# Harmonic aliasing and the four-sample wiggling error

## 1. Premises and conventions

An indirect time-of-flight pixel correlates modulated light, returned by a target, with an electrical gate of the same frequency $f$. Write $\omega=2\pi f$ and let $c$ be the speed of light. The Fourier coefficients of a $2\pi$-periodic function $h$ are

$$h_m=\frac{1}{2\pi}\int_{-\pi}^{\pi}h(s)\,e^{-ims}\,ds .$$

For real $h$, $h_{-m}=h_m^*$. "Harmonic $m$", with $m\ge1$, means the pair of terms with indexes $\pm m$. Harmonic 1 is the fundamental.

**P1 (one path).** Source and pixel sit at the same point. A single target at rest at distance $d$ returns the light after a delay $2d/c$. The delay phase is

$$\varphi=\omega\,\frac{2d}{c}=\frac{4\pi f d}{c}. \tag{1}$$

Take $0\le d<d_u$, where $d_u=c/(2f)$ is the unambiguous range. Then $0\le\varphi<2\pi$.

**P2 (light).** Photoelectrons are generated at the rate $r_b+r_s\,p(\omega t-\varphi)$. The background rate $r_b$ and the mean signal rate $r_s>0$ are constant. The waveform $p$ is non-negative, bounded, piecewise continuous and $2\pi$-periodic, with mean 1.

**P3 (pixel).** The model current-assisted pixel has two collecting taps, labelled $+$ and $-$. A modulated majority-carrier current sets a drift field that steers the photoelectrons to the taps without delay. Tap $\pm$ receives the fraction

$$\tfrac12\left[1\pm\kappa\,g(\omega t-\theta)\right].$$

The gate waveform $g$ is real, piecewise continuous and $2\pi$-periodic, with zero mean and $|g|\le1$. The gate phase $\theta$ is adjustable. The contrast $\kappa$ is an assumed constant of the model, $0<\kappa\le1$.

**P4 (readout).** An exposure lasts a time $t_e$ that is a whole number of periods. Its output $D$ is the electron count of tap $+$ minus that of tap $-$. Counts are mean values, so the error derived below is systematic.

**P5 (sampling).** $N\ge3$ exposures are taken at the equally spaced gate phases $\theta_n=2\pi n/N$, $n=0,\dots,N-1$. From their outputs $D_n$ the phase is estimated as

$$Z=\sum_{n=0}^{N-1}D_n\,e^{i\theta_n},\qquad \varphi_{\rm est}=\arg Z . \tag{2}$$

The phase error is $\varepsilon=\varphi_{\rm est}-\varphi$, reduced to $(-\pi,\pi]$. By (1), the corresponding distance error is

$$\delta d=\frac{c}{4\pi f}\,\varepsilon . \tag{3}$$

**P6 (symmetry).** Both $p$ and $g$ are even, and $p_1g_1>0$.

**P7 (square waves).** Light and gate are square waves of duty cycle 1/2:

$$g(s)=\operatorname{sign}(\cos s),\qquad p(s)=1+g(s).$$

Sections 2 and 3 use P1 to P5. Section 4 adds P6. Sections 5 to 9 use P7, which is a special case of P6.

## 2. The output is a correlation

The two fractions in P3 differ by $\kappa g$. Hence

$$D(\theta)=\kappa\int_0^{t_e}\left[r_b+r_s\,p(\omega t-\varphi)\right]g(\omega t-\theta)\,dt .$$

The term in $r_b$ vanishes, because $g$ has zero mean and $t_e$ spans whole periods. In the other term substitute $s=\omega t-\varphi$. The integrand is periodic, so the integral equals $t_e$ times the mean over one period:

$$D(\theta)=A\,C(\varphi-\theta),\qquad A=\kappa r_st_e, \tag{4}$$

$$C(\psi)=\frac{1}{2\pi}\int_{-\pi}^{\pi}p(s)\,g(s+\psi)\,ds . \tag{5}$$

$C$ is the correlation function. It is real, continuous and $2\pi$-periodic.

To find its Fourier coefficients, multiply (5) by $e^{-im\psi}/2\pi$ and integrate over $\psi$ first. The shifted gate $g(s+\psi)$ has the coefficient $g_me^{ims}$, so

$$C_m=g_m\,\frac{1}{2\pi}\int_{-\pi}^{\pi}p(s)\,e^{ims}\,ds=p_m^*\,g_m . \tag{6}$$

A harmonic absent from either waveform is therefore absent from $C$. In particular $C_0=0$.

By the Cauchy–Schwarz inequality and Parseval's theorem,

$$\sum_m|C_m|\le\Big(\sum_m|p_m|^2\Big)^{1/2}\Big(\sum_m|g_m|^2\Big)^{1/2}<\infty .$$

The series $C(\psi)=\sum_mC_me^{im\psi}$ thus converges absolutely and uniformly, and its terms may be reordered.

## 3. The aliasing rule

**Step 1: insert the series.** By (4), $D_n=A\sum_mC_me^{im\varphi}e^{-im\theta_n}$. Put this into (2) and exchange the sums:

$$Z=A\sum_{m=-\infty}^{\infty}C_m\,e^{im\varphi}\sum_{n=0}^{N-1}e^{i(1-m)\theta_n}. \tag{7}$$

**Step 2: do the sum over samples.** The inner sum is geometric, with ratio $z=e^{2\pi i(1-m)/N}$, and $z^N=1$. If $m-1$ is a multiple of $N$, then $z=1$ and each term equals 1. Otherwise $z\ne1$ and the sum is $(1-z^N)/(1-z)=0$. So

$$\sum_{n=0}^{N-1}e^{i(1-m)\theta_n}=\begin{cases}N,& m\equiv1\pmod N,\\ 0,&\text{otherwise.}\end{cases}$$

**Step 3: keep the surviving indexes.** They are $m=1+kN$, with $k$ any integer:

$$Z=NA\sum_{k=-\infty}^{\infty}C_{1+kN}\,e^{i(1+kN)\varphi}. \tag{8}$$

**Step 4: sort by harmonic.** The term $k=0$ is the fundamental. A term with $k\ge1$ belongs to harmonic $kN+1$. Its partner with $-k$ has the index $-(kN-1)$ and belongs to harmonic $kN-1$. With $C_{-m}=C_m^*$,

$$Z=NA\Big[C_1e^{i\varphi}+\sum_{k=1}^{\infty}\Big(C_{kN+1}\,e^{i(kN+1)\varphi}+C_{kN-1}^*\,e^{-i(kN-1)\varphi}\Big)\Big]. \tag{9}$$

**Result.** $N$ equally spaced samples alias the correlation harmonics

$$m=kN-1\quad\text{and}\quad m=kN+1,\qquad k=1,2,\dots$$

into the fundamental, and reject all other higher harmonics. As $\varphi$ grows, the phasors of harmonics $kN+1$ turn in the same sense as the fundamental. Those of harmonics $kN-1$ turn in the opposite sense.

| $N$ | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| 3 | 2, 4 | 5, 7 | 8, 10 |
| 4 | 3, 5 | 7, 9 | 11, 13 |
| 5 | 4, 6 | 9, 11 | 14, 16 |
| 6 | 5, 7 | 11, 13 | 17, 19 |

Three consequences follow.

- For even $N$ the numbers $kN\pm1$ are odd, so even harmonics are rejected.
- For $N=2$ the harmonic $N-1$ would be the fundamental itself, and $Z=D_0-D_1$ would be real. This is the reason for $N\ge3$ in P5.
- Advancing $\varphi$ by $2\pi/N$ multiplies each term of (8) by the same factor:

$$Z(\varphi+2\pi/N)=e^{2\pi i/N}\,Z(\varphi). \tag{10}$$

## 4. Form of the phase error

Under P6 the coefficients $p_m$ and $g_m$ are real. By (6), $C_m$ is real and $C_1>0$. Define the relative harmonic amplitudes $\rho_m=C_m/C_1$ and factor the fundamental out of (9):

$$Z=NA\,C_1\,e^{i\varphi}\,(1+w),$$

$$w=\sum_{k=1}^{\infty}\left(\rho_{kN+1}\,e^{ikN\varphi}+\rho_{kN-1}\,e^{-ikN\varphi}\right). \tag{11}$$

The prefactor $NAC_1$ is positive, so $\varepsilon=\arg(1+w)$. Relative to the fundamental, both members of pair $k$ rotate by the angle $kN\varphi$, in opposite senses.

Suppose that the aliased harmonics together are weaker than the fundamental:

$$W=\sum_{k=1}^{\infty}\left(|\rho_{kN+1}|+|\rho_{kN-1}|\right)<1 .$$

Then $|w|\le W<1$, and $1+w$ has a positive real part. Its argument is the principal arctangent of the imaginary part over the real part:

$$\varepsilon=\arctan\frac{\sum_{k\ge1}(\rho_{kN+1}-\rho_{kN-1})\sin kN\varphi}{1+\sum_{k\ge1}(\rho_{kN+1}+\rho_{kN-1})\cos kN\varphi}. \tag{12}$$

From (12):

- The error does not depend on $r_s$, $r_b$, $\kappa$ or $t_e$. A longer exposure leaves it unchanged.
- It has the period $2\pi/N$ in $\varphi$, hence the period $d_u/N$ in distance. This periodic error is called the wiggling error.
- It is odd in $\varphi$, so its mean over a period is zero.
- It vanishes at the multiples of $\pi/N$, where all the sines vanish.
- It vanishes for every $\varphi$ if the correlation is a pure sinusoid.

**First order in the harmonics.** Write $\varepsilon=\operatorname{Im}\ln(1+w)$ and use $\ln(1+w)=w-w^2/2+w^3/3-\dots$, which converges for $|w|<1$. The linear term gives

$$\varepsilon=\sum_{k=1}^{\infty}(\rho_{kN+1}-\rho_{kN-1})\sin kN\varphi+R . \tag{13}$$

The remaining terms are bounded by a geometric series:

$$|R|\le\sum_{j=2}^{\infty}\frac{W^j}{j}\le\frac{W^2}{2(1-W)}. \tag{14}$$

At first order, each aliased pair enters the phase through the difference of its two amplitudes.

## 5. Square waves give a triangular correlation

Under P7, $p=2$ for $|s|<\pi/2$ and $p=0$ in the rest of the period. Equation (5) becomes

$$C(\psi)=\frac1\pi\int_{-\pi/2}^{\pi/2}g(s+\psi)\,ds .$$

Take $0\le\psi\le\pi$. The gate equals $+1$ for $-\pi/2<s<\pi/2-\psi$, an interval of length $\pi-\psi$. It equals $-1$ on the remaining length $\psi$. The integral is $\pi-2\psi$. Since $p$ and $g$ are even, so is $C$:

$$C(\psi)=1-\frac{2|\psi|}{\pi},\qquad|\psi|\le\pi, \tag{15}$$

continued with period $2\pi$. This is a triangle wave with corners at the multiples of $\pi$.

For $m\ne0$ the two waveforms have the same coefficients, because they differ by a constant:

$$g_m=p_m=\frac1\pi\int_{-\pi/2}^{\pi/2}e^{-ims}\,ds=\frac{2\sin(m\pi/2)}{\pi m}.$$

By (6),

$$C_m=\begin{cases}\dfrac{4}{(\pi m)^2},& m\text{ odd},\\ 0,& m\text{ even}.\end{cases} \tag{16}$$

So $\rho_m=1/m^2$ for odd $m$, and

$$C(\psi)=\frac{8}{\pi^2}\left(\cos\psi+\frac{\cos3\psi}{9}+\frac{\cos5\psi}{25}+\dots\right).$$

Setting $\psi=0$, where $C=1$, shows that the sum of $1/m^2$ over positive odd $m$ is $\pi^2/8$.

Each odd number from 3 upward has the form $4k-1$ or $4k+1$. With $N=4$, therefore, all higher harmonics of the triangle are aliased, and $W=\pi^2/8-1$, which is 0.234. For other $N$ the aliased harmonics are a subset of these. The condition $W<1$ thus holds for every $N\ge3$.

## 6. Four samples in closed form

For $N=4$ the factors $e^{i\theta_n}$ are $1,\ i,\ -1,\ -i$. Equation (2) reads

$$Z=(D_0-D_2)+i\,(D_1-D_3). \tag{17}$$

Take $\varphi$ in the first quadrant and define

$$x=\frac{2\varphi}{\pi},\qquad0\le x\le1 .$$

Reduce each argument $\varphi-\theta_n$ to $[-\pi,\pi]$ and apply (4) and (15). For $n=3$ the reduction adds $2\pi$.

| $n$ | $\theta_n$ | modulus of reduced argument | $D_n/A$ |
|---|---|---|---|
| 0 | $0$ | $\varphi$ | $1-x$ |
| 1 | $\pi/2$ | $\pi/2-\varphi$ | $x$ |
| 2 | $\pi$ | $\pi-\varphi$ | $-(1-x)$ |
| 3 | $3\pi/2$ | $\pi/2+\varphi$ | $-x$ |

Insert the last column into (17):

$$\frac{Z}{A}=2\left[(1-x)+ix\right]. \tag{18}$$

Both parts are non-negative, so $Z$ lies in the first quadrant too. Its argument is

$$\boxed{\ \varphi_{\rm est}=\arctan\frac{x}{1-x},\qquad x=\frac{2\varphi}{\pi}\ } \tag{19}$$

with the limit $\pi/2$ at $x=1$.

**Other quadrants.** By (10), advancing $\varphi$ by $\pi/2$ multiplies $Z$ by $i$. For $\varphi=(q+x)\pi/2$ with $q=0,1,2,3$,

$$\varphi_{\rm est}=\frac{q\pi}{2}+\arctan\frac{x}{1-x}.$$

**Geometry.** By (18), $Z$ moves at constant speed along the straight line from $Z(0)$, its value at $\varphi=0$, to $iZ(0)$. Over a full period it traces the square with corners $\pm Z(0)$ and $\pm iZ(0)$. The true phase is proportional to the path length along this square. The estimate is the polar angle. The wiggling error is their difference.

## 7. Peak error

**Centre the variable.** Put $u=2x-1$, so that $-1\le u\le1$ and $\varphi=\pi(1+u)/4$. Then

$$(1-x)+ix=\tfrac12\left[(1-u)+i(1+u)\right]=\tfrac12(1+i)(1+iu).$$

In a product, arguments add and moduli multiply. Hence $\varphi_{\rm est}=\pi/4+\arctan u$, and

$$\varepsilon=\arctan u-\frac{\pi u}{4},\qquad|Z|=A\sqrt{2(1+u^2)} . \tag{20}$$

The modulus $|Z|$ is smallest at the middle of a quadrant and largest at its ends.

**Sign.** The error is odd in $u$ and vanishes at $u=0$ and $u=\pm1$. Its second derivative, $-2u/(1+u^2)^2$, is negative for $u>0$. So $\varepsilon$ is concave and positive on $0<u<1$, and negative on $-1<u<0$. The distance is underestimated in the first half of each quadrant and overestimated in the second half.

**Extrema.** Set the derivative to zero:

$$\frac{d\varepsilon}{du}=\frac{1}{1+u^2}-\frac\pi4=0\quad\Longrightarrow\quad u=\pm u_*,\qquad u_*=\sqrt{\frac4\pi-1}.$$

The minimum lies at $x_-=(1-u_*)/2$, which is 0.239. The maximum lies at $x_+=(1+u_*)/2$, which is 0.761. Insert $u_*$ into (20):

$$\boxed{\ \varepsilon_{\max}=\arctan\sqrt{\frac4\pi-1}-\frac\pi4\sqrt{\frac4\pi-1}\ } \tag{21}$$

The peak error is 0.0711 rad, or 4.07 degrees. For a phase uniformly distributed over a period, the mean square error is $\int_0^1(\arctan u-\pi u/4)^2\,du$. Quadrature gives a root-mean-square error of 0.0509 rad.

**Comparison with the lowest aliased pair.** The term $k=1$ of (13) comes from harmonics 3 and 5:

$$(\rho_5-\rho_3)\sin4\varphi=-\left(\frac{1}{3^2}-\frac{1}{5^2}\right)\sin4\varphi .$$

It has the period and the sign pattern of (20). Its amplitude, 0.0711 rad, matches (21) to better than one part in a thousand. This closeness does not follow from (14), whose bound is 0.0356 rad, and the two curves differ. The sinusoid has its first minimum at $\pi/8$, or 0.393 rad, whereas (20) has it at 0.375 rad. Their slopes at $\varphi=0$ are −0.284 and −0.363, respectively.

**Local gain and inversion.** Since $du/d\varphi=4/\pi$,

$$\frac{d\varphi_{\rm est}}{d\varphi}=\frac{4}{\pi(1+u^2)} .$$

The gain runs from $2/\pi$ at the ends of a quadrant to $4/\pi$ at its middle. It is positive, so the map from $\varphi$ to $\varphi_{\rm est}$ can be inverted. Find the quadrant $q$ of $Z$ and rotate back, $Z'=i^{-q}Z$. By (18), $\operatorname{Im}Z'=xZ(0)$ and $\operatorname{Re}Z'+\operatorname{Im}Z'=Z(0)$. Therefore

$$\varphi=\frac\pi2\left(q+\frac{\operatorname{Im}Z'}{\operatorname{Re}Z'+\operatorname{Im}Z'}\right). \tag{22}$$

Under P1 to P5 and P7, this recovers the true phase from the four samples without knowledge of $A$.

## 8. The triangle with other sample numbers

By (16), even indexes drop out of (8). For even $N$, each index $1+kN$ is odd. For odd $N$, it is odd when $k$ is even. Define $M$ as $N$ for even $N$ and as twice $N$ for odd $N$. Then

$$Z=\frac{4NA}{\pi^2}\sum_{k=-\infty}^{\infty}\frac{e^{i(1+kM)\varphi}}{(1+kM)^2}. \tag{23}$$

The prefactor does not affect the argument. An odd number $N$ of samples thus gives the same estimate as twice as many samples.

Put $\beta=\pi/M$. Three facts fix $Z$ on the interval $0\le\varphi\le2\beta$.

1. By (23), $Z(0)$ is real and positive.
2. By (23), $Z(2\beta)=e^{2i\beta}Z(0)$.
3. The corners of $D_n$ lie at $\varphi=\theta_n$ and $\theta_n+\pi$, which are multiples of $2\beta$. Between them $Z$ is a linear function of $\varphi$.

Write $\varphi=\beta(1+u)$ with $-1\le u\le1$ and interpolate between the end points:

$$Z=Z(0)\left[\frac{1-u}{2}+\frac{1+u}{2}\,e^{2i\beta}\right]=Z(0)\,e^{i\beta}\,(\cos\beta+iu\sin\beta).$$

The square of Section 6 becomes a regular polygon with $M$ sides, and

$$\varepsilon=\arctan(u\tan\beta)-\beta u . \tag{24}$$

The derivative vanishes where $\tan\beta=\beta\,(1+u^2\tan^2\beta)$. Solving for $u\tan\beta$ and inserting it into (24) gives

$$\varepsilon_{\max}=\arctan v-\frac{\beta v}{\tan\beta},\qquad v=\sqrt{\frac{\tan\beta}{\beta}-1}. \tag{25}$$

For $\beta=\pi/4$ this is (21).

| $N$ | $M$ | lowest aliased harmonics present | $\varepsilon_{\max}$ (mrad) |
|---|---|---|---|
| 4 | 4 | 3, 5 | 71.1 |
| 3 or 6 | 6 | 5, 7 | 19.5 |
| 8 | 8 | 7, 9 | 8.02 |
| 5 or 10 | 10 | 9, 11 | 4.06 |

Three samples give a smaller peak error than four. They reject harmonic 3, and the harmonics 2 and 4 that they would alias are absent from the triangle.

Equation (24), continued with the period $2\pi/M$, gives the wiggling error of the square waves of P7 at every phase; it is plotted for $0\le\varphi\le\pi$, with one curve for each row of the table. Each curve is negative in the first half of its period and positive in the second. As $M$ grows, the period shortens and the peak falls, from 71.1 mrad for four samples to 19.5 mrad for three or six and 4.06 mrad for five or ten.

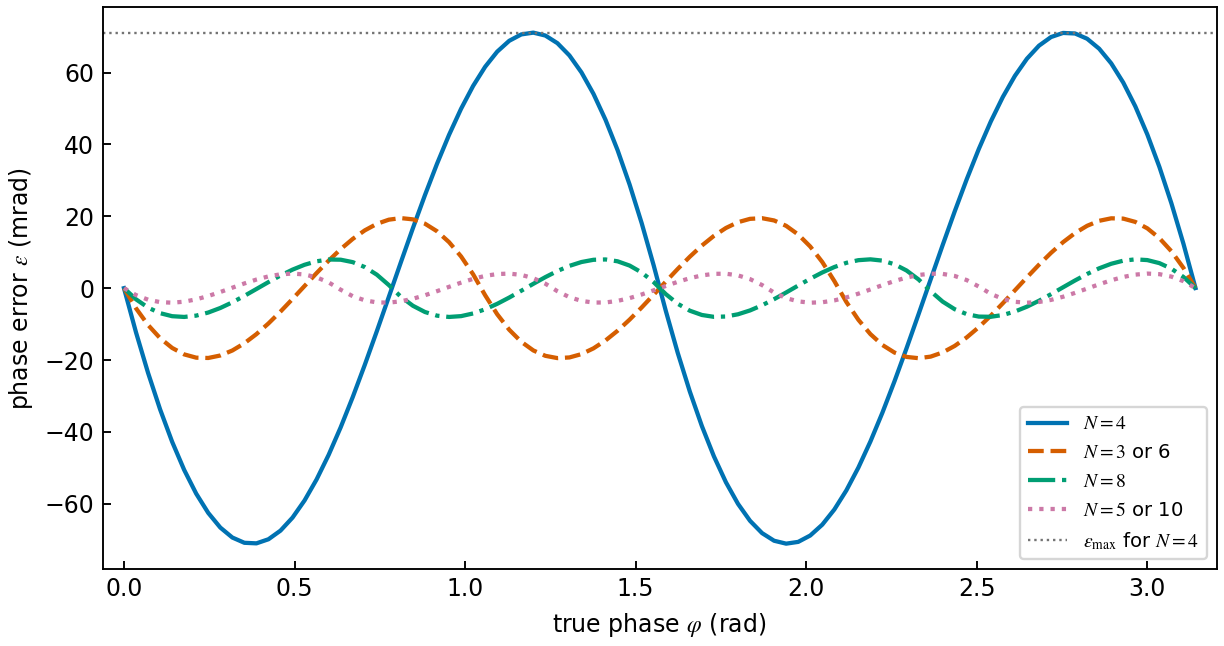

For small $\beta$, (24) expands to $\varepsilon=\beta^3u(1-u^2)/3+O(\beta^5)$. The leading term peaks at $u=1/\sqrt3$ with the value $2\beta^3/(9\sqrt3)$. The peak error thus falls as $M^{-3}$ for large $M$.

## 9. Numerical illustration

Drive the model current-assisted pixel of P3 at 60 MHz, with a duty cycle of 50 percent for both light and gate. Take four samples.

**Scales.** The unambiguous range $c/(2f)$ is 2.498 m. The factor $c/(4\pi f)$ in (3) is 397.6 mm per radian. The error repeats every $d_u/4$, which is 624.6 mm. By (3) and (21) its peak is 28.3 mm, and its root-mean-square value over the range is 20.3 mm.

The first period, from (20):

| $x$ | true distance (mm) | estimate (mm) | $\delta d$ (mm) | $\lvert Z\rvert/Z(0)$ |
|---|---|---|---|---|
| $0$ | 0 | 0 | 0 | 1 |
| $x_-$ | 149.0 | 120.8 | -28.3 | 0.798 |
| $1/2$ | 312.3 | 312.3 | 0 | 0.707 |
| $x_+$ | 475.5 | 503.8 | 28.3 | 0.798 |
| $1$ | 624.6 | 624.6 | 0 | 1 |

**One target.** Place the target at 500 mm. Assume for the model a contrast $\kappa$ of 0.8 and a signal $r_st_e$ of 10000 photoelectrons per exposure. The amplitude $A$ is then 8000 electrons.

1. By (1), the true phase is 1.258 rad. It lies in the first quadrant, with $x$ equal to 0.8006.
2. The outputs $D_0$, $D_1$, $D_2$, $D_3$ are 1596, 6404, −1596 and −6404 electrons.
3. By (17), $Z$ has the real part 3191 and the imaginary part 12809.
4. Its argument $\varphi_{\rm est}$ is 1.327 rad, so the phase error is 0.0691 rad.
5. The estimated distance is 527.5 mm, too long by 27.5 mm. The assumed contrast and signal cancel in this result.
6. Equation (22), applied to the same four outputs with $q=0$, returns 500.0 mm, the true distance.